# Width of the Schottky region in a Brouwer diagram

**Conventions.** The solid is a binary oxide MO at fixed temperature, in equilibrium with O$_2$ gas. Concentrations are numbers per volume:

- $v=[\mathrm{V_O^{\bullet\bullet}}]$, oxygen vacancies of charge $+2$
- $m=[\mathrm{V_M''}]$, metal vacancies of charge $-2$
- $n$, electrons; $p$, holes

$P$ is the oxygen pressure divided by 1 bar, so it is a pure number. $K_S$ and $K_i$ are both products of two concentrations and carry the same unit.

**Premises.** Defects are dilute, carriers are nondegenerate, O$_2$ is ideal, and regular sites and solid MO have unit activity. There are no dopants and no defects other than the four listed.

## Problem 1. Equilibria and the oxidation constant

Write the mass-action laws for Schottky disorder, carrier generation and reduction. Derive the constant of the oxidation reaction that forms metal vacancies and holes. State the charge balance.

**Solution.** The three reactions and their laws are

$$\mathrm{nil}\rightleftharpoons \mathrm{V_M''}+\mathrm{V_O^{\bullet\bullet}},\qquad K_S=mv,$$

$$\mathrm{nil}\rightleftharpoons \mathrm{e'}+\mathrm{h^\bullet},\qquad K_i=np,$$

$$\mathrm{O_O}\rightleftharpoons \tfrac12\mathrm{O_2}+\mathrm{V_O^{\bullet\bullet}}+2\mathrm{e'},\qquad K_R=v\,n^2P^{1/2}.$$

Add the first reaction to twice the second and subtract the third:

$$\tfrac12\mathrm{O_2}\rightleftharpoons \mathrm{O_O}+\mathrm{V_M''}+2\mathrm{h^\bullet}.$$

Constants multiply when reactions add, and divide when they subtract. Hence

$$K_{ox}=\frac{m\,p^2}{P^{1/2}}=\frac{K_SK_i^2}{K_R}.$$

Oxidation therefore brings no new independent constant. The charge balance is

$$n+2m=p+2v .$$

Three mass-action laws and one balance fix the four concentrations at a given $P$.

## Problem 2. One variable for the whole diagram

Reduce the four equations to one relation between two scaled variables. Show that each $P$ has one composition, and find the pressure $P_0$ at which MO is stoichiometric.

**Solution.** Two of the laws are satisfied by setting

$$v=\sqrt{K_S}\,e^{u},\quad m=\sqrt{K_S}\,e^{-u},\quad n=\sqrt{K_i}\,e^{y},\quad p=\sqrt{K_i}\,e^{-y}.$$

The charge balance, written as $n-p=2(v-m)$, becomes

$$2\sqrt{K_i}\,\sinh y=4\sqrt{K_S}\,\sinh u .$$

With the abbreviation

$$\rho=\frac{4K_S}{K_i}$$

this reads

$$\sinh y=\sqrt{\rho}\,\sinh u .$$

The reduction law gives the pressure:

$$P=\left(\frac{K_R}{v\,n^2}\right)^2=P_0\,e^{-2u-4y},\qquad P_0=\frac{K_R^2}{K_SK_i^2}.$$

By the charge balance, $y$ rises with $u$. The exponent $-2u-4y$ then falls steadily from $+\infty$ to $-\infty$ as $u$ runs over the real axis. Each positive $P$ thus belongs to one $u$ and one composition.

Stoichiometry means $v=m$, so $u=0$. Then $y=0$, $n=p$ and $P=P_0$.

**Mirror rule.** Changing the signs of $u$ and $y$ leaves the charge balance intact. It exchanges $v$ with $m$ and $n$ with $p$, and it replaces $P$ by $P_0^2/P$. On a logarithmic pressure axis the diagram is symmetric about $P_0$ under this exchange.

## Problem 3. The Schottky region

Take $\rho\gg1$. Find the four concentrations where the vacancies balance each other, and the pressures at which this assumption ceases to be self-consistent.

**Solution.** The charge balance gives $\sinh u=\sinh y/\sqrt\rho$. At fixed $y$, $u$ tends to zero as $\rho$ grows. The limiting lines are therefore

$$v=m=\sqrt{K_S}.$$

With $u=0$ the pressure relation is $P=P_0e^{-4y}$, so

$$n=\sqrt{K_i}\left(\frac{P}{P_0}\right)^{-1/4},\qquad p=\sqrt{K_i}\left(\frac{P}{P_0}\right)^{1/4}.$$

The vacancy lines are flat. The carrier lines have slopes $\mp\frac14$ in a plot of $\log$ concentration against $\log P$.

The assumption requires the carrier charge to be below the vacancy charge:

$$n<2\sqrt{K_S},\qquad p<2\sqrt{K_S}.$$

Since $2\sqrt{K_S}=\sqrt{\rho K_i}$, these inequalities become

$$\rho^{-2}<\frac{P}{P_0}<\rho^{2}.$$

This interval has positive logarithmic width if $\rho>1$. The criterion thus compares $4K_S$ with $K_i$, and the factor 4 comes from the double charge of the vacancies.

## Problem 4. The two outer regions

Find the lines at low $P$, where electrons balance oxygen vacancies, and at high $P$, where holes balance metal vacancies.

**Solution.** Low pressure corresponds to large positive $u$. There $\sinh y=\sqrt\rho\sinh u$ tends to $e^y=\sqrt\rho\,e^u$, which gives

$$\frac{n}{v}\to\sqrt{\frac{K_i}{K_S}}\,\sqrt\rho=2 .$$

This is the truncated balance $n=2v$. Insert it into the reduction law:

$$4v^3P^{1/2}=K_R,\qquad v=\left(\frac{K_R}{4}\right)^{1/3}P^{-1/6},\qquad n=2v .$$

The minority species follow from $m=K_S/v$ and $p=K_i/n$. Both rise as $P^{1/6}$.

At high pressure the mirror rule gives $p=2m$. The oxidation law then yields

$$4m^3=K_{ox}P^{1/2},\qquad m=\left(\frac{K_{ox}}{4}\right)^{1/3}P^{1/6},\qquad p=2m .$$

Here $v=K_S/m$ and $n=K_i/p$ fall as $P^{-1/6}$.

## Problem 5. Boundaries and width

Define a boundary of the Schottky region as the pressure where the straight lines of adjacent regions meet. Find both boundaries and their ratio.

**Solution.** At the lower boundary the two lines for $v$ meet:

$$\sqrt{K_S}=\left(\frac{K_R}{4}\right)^{1/3}P_{low}^{-1/6}
\quad\Rightarrow\quad
P_{low}=\frac{K_R^2}{16K_S^3}.$$

The lines of the other species meet there as well. Both regions obey the same mass-action laws, so equal $v$ and equal $P$ imply equal $m$, $n$ and $p$.

At the upper boundary the two lines for $m$ meet:

$$\sqrt{K_S}=\left(\frac{K_{ox}}{4}\right)^{1/3}P_{high}^{1/6}
\quad\Rightarrow\quad
P_{high}=\frac{16K_S^3}{K_{ox}^2}=\frac{16K_SK_R^2}{K_i^4}.$$

Divide:

$$\boxed{\frac{P_{high}}{P_{low}}=\left(\frac{4K_S}{K_i}\right)^4=\rho^4}$$

The reduction constant cancels, because both boundaries are proportional to $K_R^2$. A change of $K_R$ at fixed $K_S$ and $K_i$ shifts the region along the logarithmic pressure axis and leaves its width unchanged.

The fourth power can be read from the electron line. Across the region $n$ falls from $2\sqrt{K_S}$ to $K_i/(2\sqrt{K_S})$, a factor $\rho$. Since $n\propto P^{-1/4}$, the pressure rises by $\rho^4$.

The product of the boundaries is

$$P_{low}P_{high}=\frac{K_R^4}{K_S^2K_i^4}=P_0^2 .$$

The stoichiometric pressure is thus the geometric mean of the boundaries.

## Problem 6. Stoichiometry inside the region

The flat lines $v=m$ suggest a stoichiometric oxide throughout the region. Find the leading difference $v-m$ at fixed $P/P_0$ for large $\rho$.

**Solution.** The complete charge balance gives

$$v-m=\frac{n-p}{2}.$$

The difference of the majority species is set by the minority species. In scaled form,

$$\frac{v-m}{\sqrt{K_S}}=2\sinh u=\frac{2\sinh y}{\sqrt\rho}.$$

At fixed pressure, $\ln(P_0/P)=2u+4y$, and $u$ is of order $\rho^{-1/2}$. Hence $y=\frac14\ln(P_0/P)$ up to a term of order $\rho^{-1/2}$, and

$$\frac{v-m}{\sqrt{K_S}}=\frac{2}{\sqrt\rho}\,\sinh\!\left(\frac14\ln\frac{P_0}{P}\right)+O(\rho^{-1}).$$

The oxide is oxygen-deficient below $P_0$ and metal-deficient above it. The balance $v=m$ of the Schottky region is a statement about leading terms, while stoichiometry in the strict sense holds at $P_0$.

## Problem 7. Composition at a corner

At $P_{low}$ the straight lines give $v=\sqrt{K_S}$ and $n=2\sqrt{K_S}$. Find the concentrations that satisfy the complete charge balance at this pressure.

**Solution.** Put $v=z\sqrt{K_S}$, so $m=\sqrt{K_S}/z$. The reduction law at $P_{low}$ reads

$$v\,n^2=\frac{K_R}{P_{low}^{1/2}}=4K_S^{3/2},$$

which gives

$$n=\frac{2\sqrt{K_S}}{\sqrt z},\qquad p=\frac{K_i}{n}=\frac{2\sqrt{K_S}\,\sqrt z}{\rho}.$$

Insert these into $n-p=2(v-m)$ and divide by $2\sqrt{K_S}$:

$$\frac1{\sqrt z}-\frac{\sqrt z}{\rho}=z-\frac1z .$$

The left side falls with $z$ and the right side rises, so there is one positive root. For $\rho\to\infty$ the equation becomes $z^2-1=\sqrt z$, with the root $z=$ 1.49.

In this limit the oxygen vacancies lie above the corner of the straight lines by the factor 1.49. The electrons lie below their corner value, at the fraction 0.819 of it. By the mirror rule the same factors apply to $m$ and $p$ at $P_{high}$.

## Problem 8. Width from equal charge shares

Use a second definition of the region, for $\rho>1$: vacancies carry more than half of the negative charge and more than half of the positive charge. Find its pressure ratio from the complete charge balance and compare it with $\rho^4$.

**Solution.** Consider $P<P_0$, where $u$ and $y$ are positive. Holes satisfy $p<\sqrt{K_i}<2\sqrt{K_S}<2v$, so vacancies hold more than half of the positive charge. The limit comes from the negative charge, at $n=2m$.

With $m=K_S/v$ this means

$$n=\frac{2K_S}{v},\qquad p=\frac{K_iv}{2K_S}.$$

The charge balance $n+2m=p+2v$ becomes

$$\frac{4K_S}{v}=\frac{K_iv}{2K_S}+2v
\quad\Rightarrow\quad
v^2=\frac{2K_S}{1+1/\rho}.$$

It follows that $n^2=4K_S^2/v^2=2K_S(1+1/\rho)$. The pressure at this point is

$$P_-=\frac{K_R^2}{v^2n^4}=\frac{K_R^2}{8K_S^3(1+1/\rho)} .$$

Relative to the stoichiometric pressure,

$$\frac{P_0}{P_-}=\frac{8K_S^2}{K_i^2}\left(1+\frac1\rho\right)=\frac{\rho(\rho+1)}{2}.$$

The ratio $n/(2m)=e^{u+y}/\sqrt\rho$ rises with $u$, so there is one such crossing. The mirror rule places the upper limit at $P_+=P_0^2/P_-$. Therefore

$$\frac{P_+}{P_-}=\left[\frac{\rho(\rho+1)}{2}\right]^2=\frac{\rho^4}{4}\left(1+\frac1\rho\right)^2 .$$

Two consequences follow:

- For $\rho\to\infty$ this ratio is one quarter of $\rho^4$. The difference of the two logarithmic widths tends to $\ln4$, while each width grows as $4\ln\rho$. Their quotient tends to 1.
- For $\rho\to1$ the ratio tends to 1, and the region closes at $4K_S=K_i$. The straight-line width closes at the same point.

## Problem 9. A model wide-gap oxide

A model wide-gap MO has $K_S/K_i=$ 100.

1. Find the width of its Schottky region.
2. Place the region on the pressure axis for the assumed constants $K_i=$ 10³² cm$^{-6}$ and $K_R=$ 10⁴⁶ cm$^{-9}$.
3. Repeat for the assumed value $K_R=$ 10⁴⁵ cm$^{-9}$.
4. Compare with the complete charge balance.

**Solution.**

**Part 1.** The governing ratio is $\rho=4K_S/K_i=$ 400. Hence

$P_{high}/P_{low}=\rho^4=$ 2.56 × 10¹⁰,

which is 10.4 decades of oxygen pressure. This result needs neither $K_R$ nor the separate values of $K_S$ and $K_i$.

**Part 2.** The assumed $K_i$ gives $K_S=$ 1.00 × 10³⁴ cm$^{-6}$. The formulas of Problems 2, 3 and 5 give the straight-line diagram below, with concentrations in cm$^{-3}$.

| Quantity | At $P_{low}$ | At $P_0$ | At $P_{high}$ |
|---|---|---|---|
| $P$ | 6.25 × 10⁻¹² | 1.00 × 10⁻⁶ | 0.160 |
| $v=m$ | 1.00 × 10¹⁷ | 1.00 × 10¹⁷ | 1.00 × 10¹⁷ |
| $n$ | 2.00 × 10¹⁷ | 1.00 × 10¹⁶ | 5.00 × 10¹⁴ |
| $p$ | 5.00 × 10¹⁴ | 1.00 × 10¹⁶ | 2.00 × 10¹⁷ |

At $P_{low}$ the electron concentration is twice the vacancy concentration, as the double charge demands. At $P_{high}$ the holes take this place.

Placing the Schottky region on the pressure axis gives the diagram below, drawn from the complete charge balance for $K_S/K_i=$ 100, $K_i=$ 10³² cm$^{-6}$ and $K_R=$ 10⁴⁶ cm$^{-9}$. In the middle of the region $v$ and $m$ nearly coincide, while $n$ and $p$ cross well below them. Toward the marked boundaries the two vacancy curves separate, and beyond them electrons and oxygen vacancies dominate at low pressure, holes and metal vacancies at high pressure.

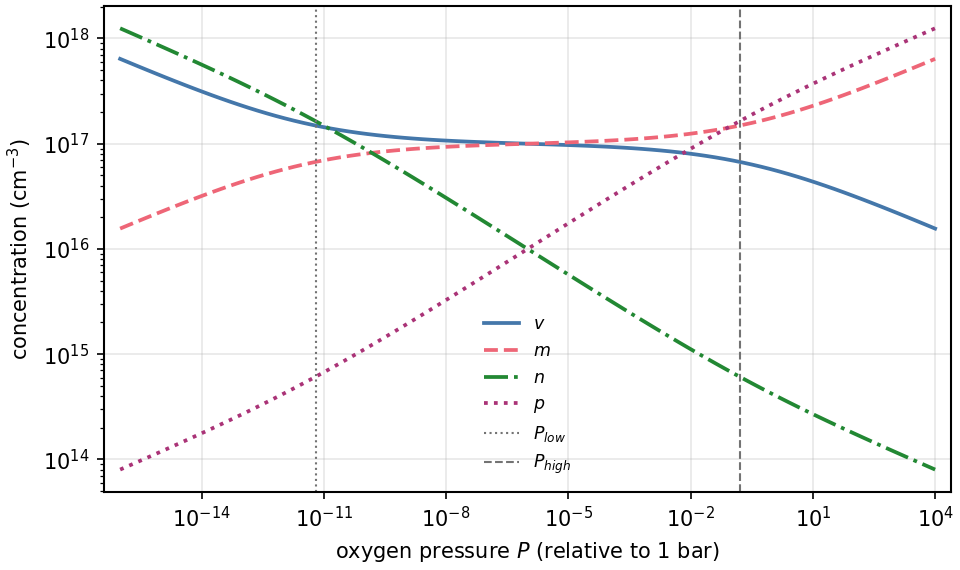

**Part 3.** With the second $K_R$ the boundaries are $P_{low}=$ 6.25 × 10⁻¹⁴ and $P_{high}=$ 0.00160. Both have dropped by the factor 100, the square of the ratio of the reduction constants. Their quotient is again 2.56 × 10¹⁰.

**Part 4.** The definition by equal charge shares gives

$P_+/P_-=[\rho(\rho+1)/2]^2=$ 6.43 × 10⁹,

or 9.81 decades. The two definitions differ by 0.600 decades in this model.

At the corner $P_{low}$ the equation of Problem 7 has the root $z=$ 1.49. The complete balance there gives $v=$ 1.49 × 10¹⁷ cm$^{-3}$ and $n=$ 1.64 × 10¹⁷ cm$^{-3}$.

Inside the region, take $P/P_0=$ 0.01. The leading term of Problem 6 gives $(v-m)/\sqrt{K_S}=$ 0.142, and the complete balance gives 0.136. The model oxide is oxygen-deficient at this pressure, although its vacancies balance each other to leading order.